# Mass-action law for dopant–vacancy pairs

A substitutional dopant A and a vacancy V on neighbouring lattice sites form a pair AV. The reaction

$$\mathrm{A}+\mathrm{V}\rightleftharpoons\mathrm{AV}$$

divides the dopants and the vacancies of a crystal into paired and unpaired populations. Binding lowers the free energy of a pair, while separation gives the two partners more places to occupy. We find the balance by counting the arrangements of the defects and minimising the Gibbs free energy. Conservation of dopants and vacancies then gives the pair density in terms of the total densities.

## 1. Premises and notation

Consider a uniform region of volume $\mathcal V$ inside a large crystal, at fixed temperature $T$ and pressure. It contains $N$ lattice sites, so the site density is $N_s=N/\mathcal V$. Boltzmann's constant is $k$.

1. **Lattice.** The sites form a diamond lattice. Each has four nearest neighbours, and all sites and all four bond directions are equivalent by symmetry.
2. **Three species.** The defects are unpaired dopants A, unpaired vacancies V, and pairs AV. A pair is a dopant on one site with a vacancy on a nearest-neighbour site. Separate defects occupy neither the same site nor neighbouring sites, which excludes larger complexes. Section 7 examines this premise for the complexes $\mathrm{A_2V}$ and $\mathrm{AV_2}$.
3. **Short-range binding.** The interaction is confined to the two members of a pair. Separate defects do not interact.
4. **Charge.** Each species has one charge state, and the charge of the pair is the sum of the charges of its members.
5. **Dilution.** Dopants and vacancies both occupy a small fraction of the sites. The region is large enough to hold many defects of each species.
6. **Local equilibrium.** Pairs form and break up often enough for the free energy to reach its minimum under the constraints imposed on the region.

The numbers of the three species are $n_A$, $n_V$ and $n_{AV}$, and their densities are $C_i=n_i/\mathcal V$. Thus $C_A$ and $C_V$ are **unpaired** densities. Each pair holds one dopant and one vacancy, so the total densities are

$$C_A^{\mathrm t}=C_A+C_{AV},\qquad C_V^{\mathrm t}=C_V+C_{AV}.\tag{1}$$

Let $g_i$ be the Gibbs free energy needed to put one defect of species $i$ at one specified position, with one specified orientation in the case of a pair. It includes the vibrational and electronic entropy of the defect and excludes the entropy of choosing its position and orientation. For a vacancy, the removed host atom is added to the crystal at its surface. The **binding free energy** is

$$G_b=g_A+g_V-g_{AV}.\tag{2}$$

With this sign convention, $G_b>0$ means attraction.

A defect with charge number $q_i$ has given $q_i$ electrons to the electron reservoir, so $g_i$ contains a term $q_iE_F$, where $E_F$ is the Fermi level. Premise 4 states that $q_{AV}=q_A+q_V$. These terms therefore cancel in Eq. (2), and pairing exchanges no electrons with the bands.

## 2. Counting the arrangements

In an otherwise perfect lattice, an unpaired dopant has $N$ possible placements, and so has an unpaired vacancy. To place a pair, choose one of $N$ sites for the dopant and then one of its four neighbours for the vacancy. This gives $4N$ placements.

Counting by bonds gives the same number. There are $4N/2=2N$ bonds, since each bond joins two sites. The two ends of a pair are different, so each bond accepts a pair in two ways, and the total is again $4N$.

We write the number of placements as $z_iN$, with

$$z_A=z_V=1,\qquad z_{AV}=4.$$

Suppose first that each defect is placed without regard to the others. Exchanging two defects of the same species gives no new arrangement, so we divide by $n_i!$ for each species:

$$\Omega_0=\frac{N^{n_A}}{n_A!}\,\frac{N^{n_V}}{n_V!}\,\frac{(4N)^{n_{AV}}}{n_{AV}!}.\tag{3}$$

This count includes overlapping and touching defects, which premise 2 forbids. To bound their effect, place the $n=n_A+n_V+n_{AV}$ defects one after another. An unpaired defect blocks five sites, its own and four neighbours. A pair blocks eight, its own two and six neighbours. At any stage, at most $8n$ sites are blocked.

An unpaired defect therefore has at least $N-8n$ placements left. Each blocked site removes at most eight placements of a pair, four with the dopant on that site and four with the vacancy there. A pair thus has at least $4N-64n$ placements left. For every species, the available fraction of the $z_iN$ placements is at least $1-16n/N$.

For $16n<N$, the number $\Omega$ of allowed arrangements consequently lies between $\Omega_0(1-16n/N)^n$ and $\Omega_0$. Taking logarithms gives

$$0\le\frac{\ln\Omega_0-\ln\Omega}{n}\le-\ln\!\left(1-\frac{16n}{N}\right).\tag{4}$$

The error in the entropy per defect, in units of $k$, vanishes as $n/N\to0$. Premise 5 is this limit, and we use $\Omega_0$ from here on.

## 3. Free energy and chemical potentials

The configurational entropy is $k\ln\Omega_0$ by Boltzmann's formula. Relative to the perfect crystal, the Gibbs free energy of the region is

$$G=\sum_i n_ig_i-kT\ln\Omega_0.$$

Each $n_i$ is large, so Stirling's formula $\ln n_i!\simeq n_i\ln n_i-n_i$ applies. Equation (3) becomes

$$\ln\Omega_0=\sum_i\left[n_i\ln(z_iN)-n_i\ln n_i+n_i\right]=-\sum_i n_i\left[\ln\frac{n_i}{z_iN}-1\right].$$

Divide $G$ by the volume and use $n_i/N=C_i/N_s$. The free energy density $f=G/\mathcal V$ is

$$f=\sum_i C_i\left[g_i+kT\left(\ln\frac{C_i}{z_iN_s}-1\right)\right].\tag{5}$$

The chemical potential of a species is the derivative of $f$ with respect to its density, with the other densities fixed. Differentiating the logarithm produces a term $+kT$, which cancels the $-kT$ in the bracket:

$$\mu_i=\frac{\partial f}{\partial C_i}=g_i+kT\ln\frac{C_i}{z_iN_s}.\tag{6}$$

The argument of the logarithm is the fraction of that species' placements that are occupied.

## 4. The mass-action law

Hold both totals in Eq. (1) fixed. Forming a pair then consumes one unpaired dopant and one unpaired vacancy, so $dC_A=dC_V=-dC_{AV}$. By the chain rule,

$$\frac{df}{dC_{AV}}=\mu_{AV}-\mu_A-\mu_V.$$

Insert Eq. (6) for each chemical potential and collect the $g_i$ with Eq. (2):

$$\frac{df}{dC_{AV}}=-G_b+kT\ln\frac{C_{AV}N_s}{4C_AC_V}.\tag{7}$$

A second differentiation under the same constraints gives

$$\frac{d^2f}{dC_{AV}^2}=kT\left(\frac1{C_{AV}}+\frac1{C_A}+\frac1{C_V}\right)>0.$$

The first derivative therefore rises steadily with $C_{AV}$. It tends to $-\infty$ as the pairs disappear, and to $+\infty$ as either unpaired population is used up. It has one zero between these ends, and that zero is the minimum of $f$.

Setting Eq. (7) to zero and exponentiating gives the **mass-action law**:

$$\boxed{\,C_{AV}=\frac{4\,C_AC_V}{N_s}\exp\!\left(\frac{G_b}{kT}\right)}\tag{8}$$

For $G_b=0$ this is the density of chance neighbours: each dopant has four adjacent sites, and each of these is vacant with probability $C_V/N_s$. Binding multiplies that density by a Boltzmann factor.

The factor 4 belongs to the convention that $G_b$ refers to one orientation. A binding free energy that includes the orientational entropy equals $G_b+kT\ln4$, and with it Eq. (8) is written without the 4.

It is convenient to collect the constants into one **characteristic density**,

$$C^*=\frac{N_s}{4}\exp\!\left(-\frac{G_b}{kT}\right),\qquad C^*C_{AV}=C_AC_V.\tag{9}$$

Then $C_{AV}/C_V=C_A/C^*$. A vacancy is as likely to be paired as unpaired when the unpaired dopant density equals $C^*$. Stronger binding lowers $C^*$, so this point is reached at lighter doping.

## 5. Closed region: conservation and saturation

Call the region **closed** if no dopant or vacancy enters, leaves, is created or is destroyed while pairing comes to equilibrium. Both totals are then prescribed. Eliminating the unpaired densities from Eq. (9) with Eq. (1) gives

$$C^*C_{AV}=(C_A^{\mathrm t}-C_{AV})(C_V^{\mathrm t}-C_{AV}).\tag{10}$$

With the abbreviation $S=C_A^{\mathrm t}+C_V^{\mathrm t}+C^*$, this is the quadratic

$$C_{AV}^2-S\,C_{AV}+C_A^{\mathrm t}C_V^{\mathrm t}=0.$$

To select the root, let $m$ be the smaller of the two totals. The left side is positive at $C_{AV}=0$ and equals $-C^*m<0$ at $C_{AV}=m$. One root therefore lies between 0 and $m$. The other exceeds $m$ and would make an unpaired density negative. The physical solution is the smaller root:

$$C_{AV}=\frac{S-\sqrt{S^2-4C_A^{\mathrm t}C_V^{\mathrm t}}}{2}=\frac{2C_A^{\mathrm t}C_V^{\mathrm t}}{S+\sqrt{S^2-4C_A^{\mathrm t}C_V^{\mathrm t}}}.\tag{11}$$

The second form follows on multiplying numerator and denominator by $S$ plus the square root. Three limits describe its behaviour.

**Weak pairing.** If $C^*\gg C_A^{\mathrm t}+C_V^{\mathrm t}$, the denominator tends to $2C^*$ and

$$C_{AV}\simeq\frac{C_A^{\mathrm t}C_V^{\mathrm t}}{C^*}.\tag{12}$$

In this limit the totals can stand in for the unpaired densities in Eq. (8).

**Strong pairing.** As $C^*\to0$, the square root tends to $|C_A^{\mathrm t}-C_V^{\mathrm t}|$, and

$$C_{AV}\to\min(C_A^{\mathrm t},C_V^{\mathrm t}).$$

The scarcer partner is used up, and further binding strength cannot raise the pair density above its total. This is **saturation**.

**Few vacancies.** If $C_V^{\mathrm t}\ll C_A^{\mathrm t}+C^*$, the denominator tends to $2(C_A^{\mathrm t}+C^*)$, and the paired fraction of the vacancies is

$$\frac{C_{AV}}{C_V^{\mathrm t}}\simeq\frac{C_A^{\mathrm t}}{C_A^{\mathrm t}+C^*}.\tag{13}$$

This fraction grows in proportion to the doping for $C_A^{\mathrm t}\ll C^*$ and approaches one for $C_A^{\mathrm t}\gg C^*$. Reaching the second regime with dilute dopants requires $C^*\ll N_s$.

The approach to saturation can also be followed without taking a limit. Differentiating Eq. (10) at fixed $C_V^{\mathrm t}$ and $C^*$ gives

$$C^*\,dC_{AV}=C_V\,(dC_A^{\mathrm t}-dC_{AV})-C_A\,dC_{AV},$$

and hence

$$\frac{\partial C_{AV}}{\partial C_A^{\mathrm t}}=\frac{C_V}{C^*+C_A+C_V}.\tag{14}$$

Added dopant makes more pairs, but the yield per added atom falls as the unpaired vacancies run out. Half of the vacancies are paired when $C_A=C^*$, which by Eq. (1) occurs at

$$C_A^{\mathrm t}=C^*+\tfrac12C_V^{\mathrm t}.\tag{15}$$

## 6. Open region: vacancies in equilibrium with a surface

Call the region **open** if it exchanges vacancies with a surface that creates and absorbs them. The dopant total is still conserved, and we hold the Fermi level fixed. Now $C_V$ and $C_{AV}$ are independent variables, with $C_A=C_A^{\mathrm t}-C_{AV}$.

Minimising $f$ with respect to each variable gives $\mu_V=0$ and $\mu_{AV}=\mu_A$. Together these imply $\mu_{AV}=\mu_A+\mu_V$, so Eq. (8) holds here too. By Eq. (6), the first condition fixes the unpaired vacancy density:

$$C_V^{\mathrm{eq}}=N_s\exp\!\left(-\frac{g_V}{kT}\right).\tag{16}$$

Equation (9) now reads $C^*C_{AV}=(C_A^{\mathrm t}-C_{AV})C_V^{\mathrm{eq}}$, which is linear in the pair density. Its solution, and the resulting vacancy total, are

$$C_{AV}=C_A^{\mathrm t}\,\frac{C_V^{\mathrm{eq}}}{C^*+C_V^{\mathrm{eq}}},\qquad C_V^{\mathrm t}=C_V^{\mathrm{eq}}\left(1+\frac{C_A}{C^*}\right).\tag{17}$$

Dopant conservation still keeps the pair density below $C_A^{\mathrm t}$. The vacancies set no such ceiling, because the surface replaces each one that is captured. At fixed Fermi level, pairing thus raises the total vacancy density of an open region, whereas it lowers the unpaired vacancy density of a closed one.

## 7. A condition for leaving out A₂V and AV₂

Premise 2 can be examined with the same chemical potentials. Admit a complex $\mathrm{A_2V}$, in which two of the four neighbours of a vacancy are dopants. It has $\binom42=6$ orientations per vacancy site, so $z_{A_2V}=6$. Define the binding free energy of the second dopant as $G_2=g_{AV}+g_A-g_{A_2V}$.

Equilibrium of the reaction $\mathrm{AV}+\mathrm A\rightleftharpoons\mathrm{A_2V}$ requires $\mu_{A_2V}=\mu_{AV}+\mu_A$. With Eq. (6), this is

$$\frac{C_{A_2V}}{6N_s}=\frac{C_{AV}}{4N_s}\,\frac{C_A}{N_s}\exp\!\left(\frac{G_2}{kT}\right).$$

The number of these complexes per pair is therefore

$$r=\frac{C_{A_2V}}{C_{AV}}=\frac32\,\frac{C_A}{N_s}\exp\!\left(\frac{G_2}{kT}\right)=\frac38\,\frac{C_A}{C^*}\exp\!\left(\frac{G_2-G_b}{kT}\right).\tag{18}$$

For $\mathrm{AV_2}$, in which two of the four neighbours of a dopant are vacant, there are again six orientations, and the same result holds with $C_V$ in place of $C_A$ and with the binding free energy of the second vacancy.

An additional dilute species leaves Eq. (8) unchanged, since that law follows from the chemical potentials of A, V and AV. The complexes $\mathrm{A_2V}$ do add $2rC_{AV}$ to the dopant total and $rC_{AV}$ to the vacancy total in Eq. (1), so Eq. (11) requires each addition to be small compared with its total. Where the vacancies are saturated, $C_{AV}\simeq C_V^{\mathrm t}$ and this requires $r\ll1$. Since $C_A\gg C^*$ there, Eq. (18) then demands that the second dopant be bound more weakly than the first.

## 8. Numerical illustration: phosphorus–vacancy pairs in germanium

We model a phosphorus-doped germanium layer at 900 K by premises 1 to 6 and three assumed parameters:

- a site density $N_s$ of 4.4 × 10²² cm⁻³;
- a binding free energy $G_b$ of 0.6 eV at this temperature;
- a vacancy formation free energy $g_V$ of 2.0 eV at this temperature and at the Fermi level of the layer.

All results below belong to this model and are not measured properties of germanium. Let the layer contain 1.0 × 10¹⁹ cm⁻³ of substitutional phosphorus and, after implantation, a total of 1.0 × 10¹⁷ cm⁻³ of vacancies.

**Characteristic density.** The thermal energy $kT$ is 0.0776 eV, so $G_b/kT$ is 7.74 and the Boltzmann factor is 2290. Equation (9) gives a $C^*$ of 4.80 × 10¹⁸ cm⁻³.

**Closed layer.** Equation (11) gives a pair density of 6.74 × 10¹⁶ cm⁻³. This leaves 3.26 × 10¹⁶ cm⁻³ of unpaired vacancies and 9.93 × 10¹⁸ cm⁻³ of unpaired phosphorus. The pairs hold 67.4 % of the vacancies and 0.67 % of the phosphorus.

Inserting the totals directly, as in Eq. (12), would give 2.08 × 10¹⁷ cm⁻³, which is more pairs than there are vacancies. The layer is outside the weak-pairing limit, because its phosphorus density exceeds $C^*$.

The table varies the phosphorus total while keeping the vacancy total fixed. Densities are in cm⁻³.

| Phosphorus total | Pairs, Eq. (11) | Paired fraction of vacancies | Weak-pairing form, Eq. (12) |
|---|---|---|---|
| 1.0 × 10¹⁷ | 2.00 × 10¹⁵ | 0.0200 | 2.08 × 10¹⁵ |
| 1.0 × 10¹⁸ | 1.70 × 10¹⁶ | 0.170 | 2.08 × 10¹⁶ |
| 1.0 × 10¹⁹ | 6.74 × 10¹⁶ | 0.674 | 2.08 × 10¹⁷ |
| 1.0 × 10²⁰ | 9.54 × 10¹⁶ | 0.954 | 2.08 × 10¹⁸ |

The first tenfold increase in doping multiplies the pair density by 8.50, and the last by 1.42. By Eq. (15), half of the vacancies are paired at a phosphorus total of 4.85 × 10¹⁸ cm⁻³.

The phosphorus total runs over the range of the table in the figure, which shows the pair density of the closed layer with $C_V^{\mathrm t}$ fixed at 1.0 × 10¹⁷ cm⁻³ and $C^*$ at 4.80 × 10¹⁸ cm⁻³. At light doping the full solution, Eq. (11), stays close to the weak-pairing form, Eq. (12), but it is only about half as large at the point where half of the vacancies are paired. Beyond that point it levels off towards the vacancy total, while the weak-pairing form keeps rising in proportion to the doping.

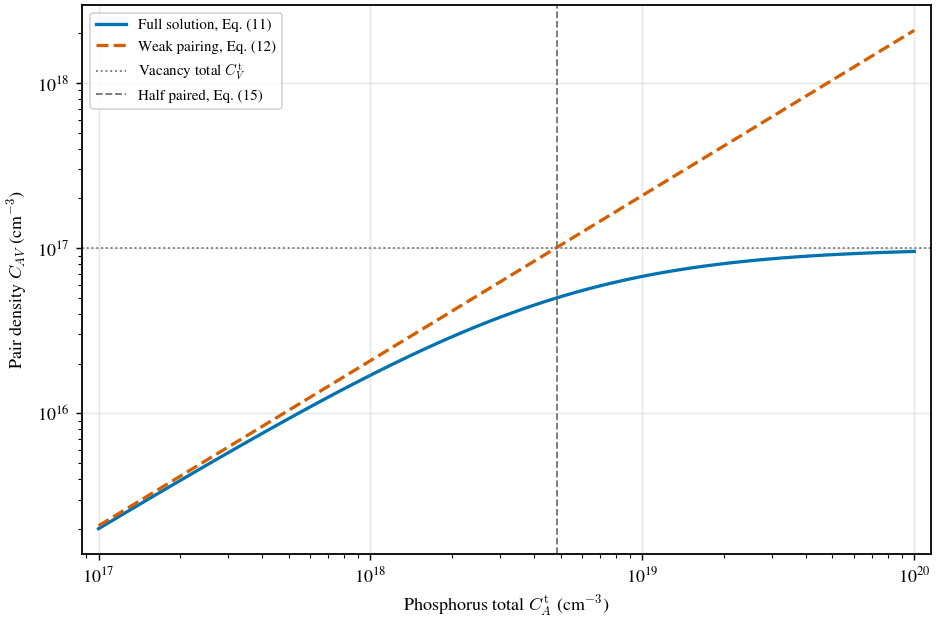

**Conditions on the model.** In the most heavily doped row, Eq. (4) bounds the counting error by 0.037 $k$ per defect. By Eq. (18), keeping $r$ below 0.1 requires $G_2$ below 0.44 eV in the third row and below 0.26 eV in the fourth. Both limits are smaller than the assumed $G_b$.

**Open layer.** Now let the layer with 1.0 × 10¹⁹ cm⁻³ of phosphorus come to equilibrium with its surface. By Eq. (16), the unpaired vacancy density falls to 2.78 × 10¹¹ cm⁻³, and by Eq. (17) the pair density falls to 5.79 × 10¹¹ cm⁻³. The total vacancy density is then 3.08 times the unpaired one.

The number of pairs per unpaired vacancy is 2.08 in the open layer and 2.07 in the closed one. The two agree to within one per cent, because each equals $C_A/C^*$ and more than 99 % of the phosphorus is unpaired in both cases.